# Minimum density of discrete levels that pins a gate

**The statement under comment.** A metal gate with work function $\Phi_M$ borders an oxide. At distance $d$ from the metal, the oxide contains $N$ donor levels per area, all at the depth $E_D<\Phi_M$ below the vacuum level. In the limit of zero temperature the effective work function is

$$\Phi_{\rm eff}=\max\!\left(E_D,\ \Phi_M-\frac{e^2Nd}{\varepsilon_i}\right), \tag{1}$$

and the gate is pinned at $\Phi_{\rm eff}=E_D$ exactly when

$$N\ \ge\ N_{\min}=\frac{\varepsilon_i\,(\Phi_M-E_D)}{e^2d}. \tag{2}$$

Here $e>0$ is the elementary charge and $\varepsilon_i$ is the absolute permittivity of the layer between metal and levels. $\Phi_M$, $E_D$ and $\Phi_{\rm eff}$ are energies, counted positive. Two abbreviations recur:

$$\Delta=\Phi_M-E_D,\qquad W=\frac{e^2Nd}{\varepsilon_i}.$$

## Comment 1, on "below the vacuum level"

Let $x$ run from the metal surface at $x=0$ into the oxide, and let $\phi(x)$ be the electrostatic potential averaged over the atomic structure. The local vacuum level is the reference line

$$E_{\rm vac}(x)=\text{const}-e\phi(x),$$

with the constant chosen so that the line lies one electron affinity $\chi$ above the conduction band edge of the oxide. Three definitions refer to this line:

- $\Phi_M=E_{\rm vac}(0^+)-E_F$, where $E_F$ is the Fermi level of the metal and $0^+$ lies just inside the oxide. A fixed dipole at the contact is thereby contained in $\Phi_M$. It is a premise that this dipole does not change when the levels exchange electrons.
- The donor level has the energy $E_{\rm vac}(d)-E_D$. If it lies $E_t$ below the conduction band edge, then $E_D=\chi+E_t$.
- $\Phi_{\rm eff}=E_{\rm vac}(x>d)-E_F$, taken when the oxide beyond the levels is free of field. This is the work function that the rest of the stack sees at flat band.

The electron barrier beyond the levels is $\Phi_{\rm eff}-\chi$. In the pinned state it equals $E_D-\chi=E_t$, which no longer contains the metal.

## Comment 2, on "donor levels per area"

A donor level is neutral when filled and carries the charge $+e$ when empty. $N$ counts levels that each exchange one electron, so a defect with two such levels at the same depth counts twice. "Discrete" refers to the energy: all levels share one depth $E_D$.

Let $n$ be the number of emptied levels per area, with $0\le n\le N$. For $n=0$ there is no field, and the level lies above the Fermi level by

$$\left(E_{\rm vac}-E_D\right)-\left(E_{\rm vac}-\Phi_M\right)=\Phi_M-E_D=\Delta>0 .$$

Electrons therefore lower their energy by passing from the levels into the metal.

## Comment 3, on the sign and size of the step

The electrostatics rests on these premises:

- the charge $+en$ is spread evenly over the plane $x=d$;
- the layer $0<x<d$ responds linearly with permittivity $\varepsilon_i$ and holds no other charge;
- the metal is a perfect conductor and a large reservoir, so its charge sits at $x=0$ and $E_F$ stays fixed relative to its interior;
- the field vanishes for $x>d$, as the definition of $\Phi_{\rm eff}$ demands.

Gauss's law at the charged plane relates the displacement $D$ on its two sides:

$$D(d^+)-D(d^-)=en,\qquad D(d^+)=0\quad\Rightarrow\quad D(d^-)=-en .$$

No charge lies between metal and plane, so $D=-en$ throughout the layer. The metal surface carries $D(0^+)=-en$ per area, which is the charge of the transferred electrons. The field in the layer is $\mathcal E=-en/\varepsilon_i$, hence

$$\phi(d)-\phi(0)=-\int_0^d\mathcal E\,dx=+\frac{en\,d}{\varepsilon_i}.$$

An electron has the potential energy $-e\phi$, so the vacuum level falls by $e^2nd/\varepsilon_i$ on the way from the metal to the plane. Beyond the plane it is flat. Therefore

$$\Phi_{\rm eff}=\Phi_M-\frac{e^2nd}{\varepsilon_i}. \tag{3}$$

The potential is continuous at $x=d$, so the levels themselves feel the full step. Their energy relative to the Fermi level is

$$E_{\rm level}-E_F=\Phi_{\rm eff}-E_D=\Delta-\frac{e^2nd}{\varepsilon_i}. \tag{4}$$

Each transferred electron pulls the remaining filled levels down towards $E_F$. This feedback is the pinning mechanism.

## Comment 4, on a factor of two that can go astray

At zero temperature $n$ minimises the energy. Relative to the state with all levels filled, the energy per area has two parts. Without any field, moving $n$ electrons from depth $E_D$ to depth $\Phi_M$ contributes $-\Delta\,n$. The field contributes

$$\int_0^d\frac{\varepsilon_i\mathcal E^2}{2}\,dx=\frac{e^2n^2d}{2\varepsilon_i}.$$

The sum is

$$u(n)=-\Delta\,n+\frac{e^2d}{2\varepsilon_i}\,n^2. \tag{5}$$

Its derivative is

$$\frac{du}{dn}=-\Delta+\frac{e^2nd}{\varepsilon_i}=-(\Phi_{\rm eff}-E_D), \tag{6}$$

which is minus the level energy in (4). The factor $\tfrac12$ belongs to the stored energy and disappears from the energy of the next electron.

Setting $u(n)=0$ for $n>0$ gives $n=2\varepsilon_i\Delta/(e^2d)$, twice the density in (2). At that point the whole transfer has gained nothing, and by (6) the last electrons have raised the energy. For an equilibrium with partly emptied levels, $0<n<N$, the condition is the vanishing of $du/dn$, not of $u$.

## Comment 5, on where the maximum comes from

The second derivative $u''=e^2d/\varepsilon_i$ is positive, so $u$ is strictly convex and has one minimum on the interval $0\le n\le N$. The derivative (6) vanishes at

$$n^*=\frac{\varepsilon_i\Delta}{e^2d}=N_{\min}.$$

Two cases cover all $N$.

**Too few levels, $N<n^*$.** The derivative is negative on the whole interval, and the minimum lies at the end $n=N$. All levels are empty. Equation (3) gives $\Phi_{\rm eff}=\Phi_M-W$, which exceeds $E_D$ because $W<\Delta$.

**Enough levels, $N\ge n^*$.** The minimum lies at $n=n^*$. Equation (3) gives $\Phi_{\rm eff}=\Phi_M-\Delta=E_D$.

Both cases are contained in $n=\min(N,n^*)$. Inserted into (3), this gives

$$\Phi_{\rm eff}=\Phi_M-\min(W,\Delta)=\max(\Phi_M-W,\ \Phi_M-\Delta)=\max(\Phi_M-W,\ E_D),$$

which is (1). The second entry is attained exactly for $W\ge\Delta$, and solving this inequality for $N$ gives (2). At equality every level is empty and the empty levels lie exactly at $E_F$.

## Comment 6, on a partly filled level at zero temperature

For $N>N_{\min}$ the fraction $N_{\min}/N$ of the levels is empty, although all have the same energy. A step function for the occupation leaves this fraction undetermined, since the levels sit at the step. The limit from finite temperature $T$ settles it.

Let a filled level have $g$ equivalent states for each state of the empty level. Take $\Phi_M$, $E_D$, $\varepsilon_i$ and $g$ as independent of $T$, and let the levels interact through the mean potential of Comment 3 alone. With the level energy (4), the probability that a level is empty is

$$p(\Phi)=\frac{1}{1+g\,e^{-(\Phi-E_D)/k_BT}},\qquad \Phi\equiv\Phi_{\rm eff}.$$

Insertion of $n=Np$ into (3) yields the self-consistency condition

$$G(\Phi)\equiv\Phi+W\,p(\Phi)-\Phi_M=0. \tag{7}$$

Since $p$ is continuous, bounded and increasing, $G$ rises strictly from $-\infty$ to $+\infty$ and has one root. Now let $T\to0$. Then $p\to1$ for $\Phi>E_D$ and $p\to0$ for $\Phi<E_D$. Choose any small $\eta>0$.

- If $W<\Delta$, take $\eta<\Delta-W$. Both points $\Phi_M-W\pm\eta$ lie above $E_D$, and there $G\to\pm\eta$. The root is enclosed between them.
- If $W\ge\Delta$, then $G(E_D+\eta)\to\eta+W-\Delta>0$ and $G(E_D-\eta)\to-\eta-\Delta<0$. The root is enclosed between $E_D-\eta$ and $E_D+\eta$.

Because $\eta$ is arbitrary, the root tends to (1) for every $g>0$. In the pinned case (7) then gives $p\to\Delta/W=N_{\min}/N$, the fraction found by minimisation.

Solving the expression for $p$ for the energy gives

$$\Phi_{\rm eff}-E_D=k_BT\ln\frac{g\,p}{1-p}.$$

For fixed $N>N_{\min}$ the logarithm has a finite limit, so to leading order in $T$

$$\Phi_{\rm eff}=E_D+k_BT\ln\frac{g\,N_{\min}}{N-N_{\min}}. \tag{8}$$

The degeneracy $g$ thus enters the finite-temperature offset and leaves the threshold (2) unchanged.

## Comment 7, on "pinned" as a property of a range of metals

Keep the levels fixed and vary the metal. If $\Phi_M\le E_D$, then (6) gives $du/dn\ge0$ for all $n\ge0$, so $n=0$ and no step forms. Together with (1) this yields

| Range of $\Phi_M$ | $\Phi_{\rm eff}$ | Slope $d\Phi_{\rm eff}/d\Phi_M$ inside the range |
|---|---|---|
| $\Phi_M\le E_D$ | $\Phi_M$ | 1 |
| $E_D\le\Phi_M\le E_D+W$ | $E_D$ | 0 |
| $\Phi_M\ge E_D+W$ | $\Phi_M-W$ | 1 |

A finite density of donor levels at one depth pins over a window of width $W$. Above the window the levels are exhausted, and the effective work function follows the metal again, lowered by the constant $W$. Condition (2) says that the window reaches up to the chosen $\Phi_M$.

## Comment 8, on the layer between metal and levels

With the capacitance per area $C=\varepsilon_i/d$, equation (2) becomes $eN_{\min}=C\,\Delta/e$. The levels must supply the charge that brings this capacitor to the voltage $\Delta/e$. A higher permittivity raises the required density in proportion, and a larger distance lowers it in inverse proportion.

If several uncharged layers of thickness $d_j$ and permittivity $\varepsilon_j$ lie between metal and levels, $D=-en$ is the same in each. The potential steps add, and $d/\varepsilon_i$ is replaced by a sum:

$$N_{\min}=\frac{\Delta}{e^2\sum_j d_j/\varepsilon_j}. \tag{9}$$

An additional layer of this kind, with $\Delta$ held fixed, increases the sum and lowers the threshold.

## Comment 9, a numerical illustration: vacancy levels near Ru on TiO₂

Consider a model of a Ru gate on rutile TiO₂ with the $c$ axis normal to the interface. The assumed parameters are:

- work function $\Phi_M$ = 4.8 eV;
- vacancy level depth $E_D$ = 4.4 eV, with one donor level per vacancy;
- vacancy plane at $d$ = 5 $c$;
- vacancy density $N$ = 10¹⁴ cm⁻².

The compiled lattice constants are $a$ = 4.59308 Å and $c$ = 2.95889 Å (295 K, Burdett 1987). The compiled static dielectric constant parallel to $c$ is 170 (Crystal data cards, temperature not stated). The field points along $c$, so this component enters. The model assumes that the bulk value holds in the layer between metal and vacancies, and it uses the compiled values as fixed parameters of the zero-temperature formula.

The distance is $d$ = 1.48 nm, and the step needed for pinning is $\Delta$ = 0.400 eV. Equation (2) gives

$N_{\min}$ = 2.54 × 10¹⁴ cm⁻².

On the cell face of area $a^2$ this is 0.536 levels, fewer than one per face.

The assumed vacancy density lies below the threshold. All vacancy levels are empty, and they lower the vacuum level by $W$ = 0.157 eV. Equation (1) then selects its second entry:

$\Phi_{\rm eff}=\Phi_M-W$ = 4.64 eV.

The model gate is not pinned: its vacancies supply the fraction $N/N_{\min}$ = 0.394 of the step that would bring $\Phi_{\rm eff}$ down to $E_D$.

The plot below shows $\Phi_{\rm eff}$ from equation (1) against the vacancy density for the model gate and for two other metal work functions, with $E_D$ = 4.4 eV, $d$ = 1.48 nm and the dielectric constant 170 held fixed. The three lines fall with the same slope until each reaches $E_D$ at its own threshold, which is higher for a larger $\Phi_M$; the vertical line marks $N_{\min}$ for $\Phi_M$ = 4.8 eV. Beyond the highest threshold the curves coincide, and $\Phi_{\rm eff}$ no longer distinguishes the three metals.

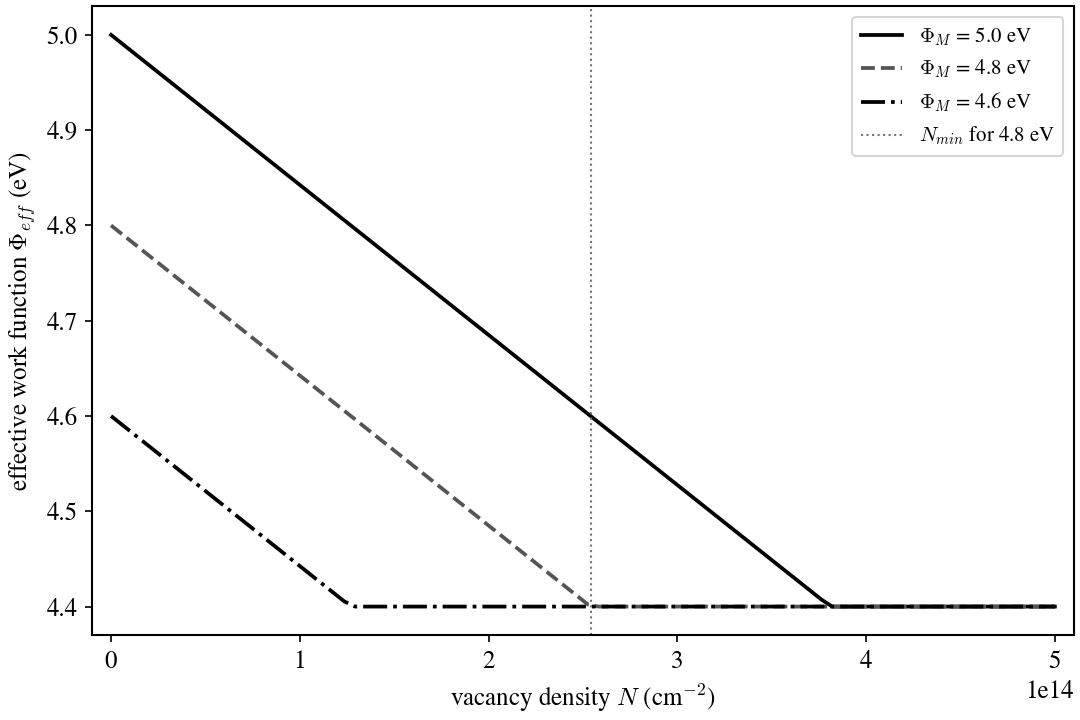

